\section{Transmission and magnification of a prism beam expander}

A prism widens a collimated beam in one direction when the beam enters obliquely and leaves normally. The geometry that fixes the widening also fixes the Fresnel loss, so the transmission of a chain of prisms can be written in terms of its expansion and its refractive index.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The prisms are lossless, isotropic and nonmagnetic, with real refractive index $n>1$. The surrounding medium has index 1.
\item The beam is collimated and is treated as a plane wave bounded by parallel rays. All prisms share one plane of incidence, and the light is p-polarised: its electric field lies in that plane.
\item Each entrance face is uncoated. Each exit face is met at normal incidence and carries an ideal antireflection coating that transmits all the power.
\item Light reflected at a face is discarded and does not rejoin the beam.
\item The $N$ prisms are equal and are met at equal angles of incidence. The expansion $m>1$ of one prism is the ratio of outgoing to incoming beam width, measured in the plane of incidence.
\end{enumerate}

The angles $\theta_1$ outside and $\theta_2$ inside the prism are measured from the normal of the entrance face. They obey Snell's law,
\begin{equation}
\sin\theta_1=n\sin\theta_2 .
\label{eq:snell}
\end{equation}

\subsection*{Magnification}

Let the incoming beam have width $w_1$ in the plane of incidence. It illuminates a length $w_1/\cos\theta_1$ of the entrance face. The refracted beam starts from the same length and has width $w_2$, so that
\begin{equation}
\frac{w_1}{\cos\theta_1}=\frac{w_2}{\cos\theta_2},
\qquad
m=\frac{w_2}{w_1}=\frac{\cos\theta_2}{\cos\theta_1}.
\label{eq:mag}
\end{equation}
Normal exit leaves the direction and the width unchanged. The width perpendicular to the plane of incidence is also unchanged, because the rays are displaced and turned within that plane. Each following prism multiplies the width by $m$ again, which gives the total expansion
\begin{equation}
M=m^N,\qquad m=M^{1/N}.
\label{eq:total}
\end{equation}

The angle of incidence follows from $m$. Squaring Eq.~(\ref{eq:mag}) and inserting Eq.~(\ref{eq:snell}) gives
\begin{equation}
m^2(1-\sin^2\theta_1)=1-\frac{\sin^2\theta_1}{n^2}
\quad\Longrightarrow\quad
\sin^2\theta_1=\frac{n^2(m^2-1)}{n^2m^2-1}.
\label{eq:angle}
\end{equation}
For $m>1$ and $n>1$ the right-hand side lies between 0 and 1, so every such $m$ has a real angle of incidence. Inside the prism the ray makes the angle $\theta_2$ with the entrance normal and is parallel to the exit normal. The two normals therefore enclose $\theta_2$, which is the required apex angle.

The angular spread of the beam shrinks as its width grows. For a small change $d\theta_1$ of the incident direction, Eq.~(\ref{eq:snell}) gives $\cos\theta_1\,d\theta_1=n\cos\theta_2\,d\theta_2$. At the exit face the ray is then inclined by $d\theta_2$ to the normal, and to first order it emerges at $d\theta_3=n\,d\theta_2$. Hence
\begin{equation}
d\theta_3=\frac{\cos\theta_1}{\cos\theta_2}\,d\theta_1=\frac{d\theta_1}{m}.
\label{eq:spread}
\end{equation}
The product of width and small angular spread is conserved at each prism, and the full chain divides the spread by $M$.

\subsection*{Transmission of one entrance face}

Let the face be the plane $z=0$, the plane of incidence the $xz$ plane, and the light travel towards positive $z$. For p-polarisation the magnetic fields of all three waves point along $y$. Let their amplitudes at the face be $H$ for the incident wave, $rH$ for the reflected wave and $tH$ for the transmitted wave. In a medium of index $n$ the electric amplitude is $Z_0/n$ times the magnetic amplitude, where $Z_0$ is the impedance of free space. The $x$ component of the electric field carries a further factor $\cos\theta$, with opposite sign for the reflected wave.

Continuity of the tangential magnetic and electric fields requires
\begin{equation}
1+r=t,
\qquad
\cos\theta_1\,(1-r)=\frac{\cos\theta_2}{n}\,t .
\label{eq:boundary}
\end{equation}
Division of the second condition by $\cos\theta_1$ and use of Eq.~(\ref{eq:mag}) turn it into $1-r=(m/n)t$. Adding the first condition gives $2=(1+m/n)t$, so
\begin{equation}
t=\frac{2n}{n+m},
\qquad
r=t-1=\frac{n-m}{n+m}.
\label{eq:amplitudes}
\end{equation}
The angles have dropped out in favour of the expansion $m$.

The transmitted power fraction is the ratio of the energy fluxes normal to the face. The time-averaged normal flux of a wave is half the product of impedance, squared magnetic amplitude and $\cos\theta$. Therefore
\begin{equation}
T_1=\frac{(Z_0/n)\,t^2\cos\theta_2}{Z_0\cos\theta_1}
=\frac{m}{n}\left(\frac{2n}{n+m}\right)^2
=\frac{4nm}{(n+m)^2}.
\label{eq:face}
\end{equation}
Energy conservation confirms the result:
\begin{equation}
1-T_1=\frac{(n+m)^2-4nm}{(n+m)^2}
=\left(\frac{n-m}{n+m}\right)^2=r^2 .
\label{eq:energy}
\end{equation}

\subsection*{Transmission of the chain}

The exit faces transmit all the power, and reflected light is discarded. The refracted wave remains p-polarised because its electric field stays in the common plane of incidence. The $N$ equal entrance faces thus contribute $N$ equal factors, and the one-way transmission is
\begin{equation}
T=\left[\frac{4nm}{(n+m)^2}\right]^N,
\qquad m=M^{1/N}.
\label{eq:result}
\end{equation}

By Eq.~(\ref{eq:energy}), an entrance face is lossless if and only if $m=n$. Equation~(\ref{eq:angle}) then gives
\begin{equation}
\sin^2\theta_1=\frac{n^2(n^2-1)}{n^4-1}=\frac{n^2}{n^2+1},
\qquad \tan\theta_1=n,
\label{eq:brewster}
\end{equation}
which is Brewster incidence. The whole chain is lossless at the total expansion $M=n^N$.

Dividing numerator and denominator of Eq.~(\ref{eq:face}) by $nm$ shows how the transmission falls away from this point:
\begin{equation}
T_1=\frac{4}{\left(\sqrt{m/n}+\sqrt{n/m}\right)^2}
=\frac{1}{\cosh^2\!\left[\tfrac12\ln(m/n)\right]},
\qquad
T=\cosh^{-2N}\!\left[\frac{1}{2N}\ln\frac{M}{n^N}\right].
\label{eq:cosh}
\end{equation}
At fixed $n$ and $N$, the transmission decreases steadily as $M$ rises above $n^N$.

If the exit faces are left bare, each contributes the normal-incidence factor obtained from Eq.~(\ref{eq:face}) with $m=1$. With reflected light still discarded, the transmission becomes
\begin{equation}
T_{\mathrm{bare}}=T\left[\frac{4n}{(n+1)^2}\right]^N .
\label{eq:bare}
\end{equation}

\subsection*{Why the expansion is shared equally}

Relax the premise of equal prisms and let prism $j$ have expansion $m_j>1$, with the product of all $m_j$ fixed at $M$. Write $u_j=\ln m_j$. The logarithm of one face's transmission is
\begin{equation}
g(u)=\ln(4n)+u-2\ln(n+e^u),
\qquad
g''(u)=-\frac{2n\,e^u}{(n+e^u)^2}<0 .
\label{eq:concave}
\end{equation}
The function $g$ is strictly concave. Since the $u_j$ add up to $\ln M$, Jensen's inequality gives
\begin{equation}
\sum_{j=1}^{N}g(u_j)\le N\,g\!\left(\frac{\ln M}{N}\right),
\label{eq:jensen}
\end{equation}
with equality if and only if all $u_j$ are equal. For given $n$, $N$ and $M$, equal prisms therefore give the highest transmission in this arrangement.

\subsection*{Numerical illustration}

Consider two prisms of a model glass standing in for fused silica at a vacuum wavelength of 248 nm. Its refractive index is assumed to be 1.5, and the results below belong to this model. The total expansion is $M=10$, and the incoming beam is 2 mm wide.

Equation~(\ref{eq:total}) gives an expansion of 3.16 per prism. From Eqs.~(\ref{eq:angle}) and (\ref{eq:snell}), the angle of incidence is 76.0 degrees and the apex angle is 40.3 degrees. The Brewster angle is 56.3 degrees, so the prisms are used beyond Brewster incidence, in agreement with $m>n$. The beam leaves with a width of 20 mm, and it covers a length of 26.2 mm on the second entrance face.

Each entrance face transmits a fraction 0.873 of the power, and the pair transmits
\begin{equation}
T=T_1^2 = 0.762 .
\end{equation}
Bare exit faces would lower this to 0.702 by Eq.~(\ref{eq:bare}). With ideal exit coatings but expansions of 2 and 5 in place of equal ones, the transmission would be 0.696, below the value for equal prisms as Eq.~(\ref{eq:jensen}) requires.

The total expansion $M$ is varied in the figure at the fixed index $n=$ 1.5, for chains of one to four equal prisms with ideally coated exit faces. Each curve reaches full transmission at $M=n^N$, so the maximum moves to larger expansion as prisms are added. At the marked expansion of the example, the transmission rises from 0.454 for one prism to 0.971 for four.

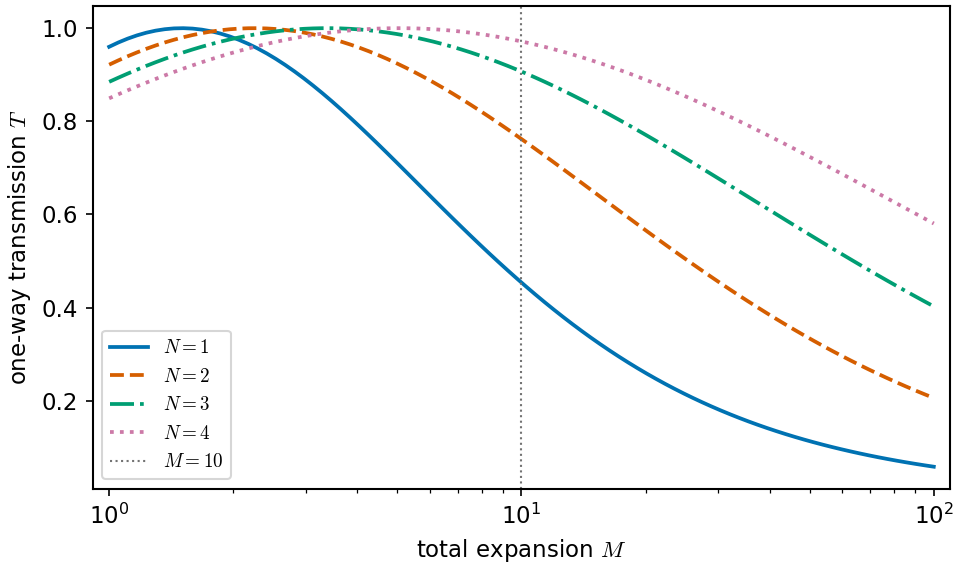

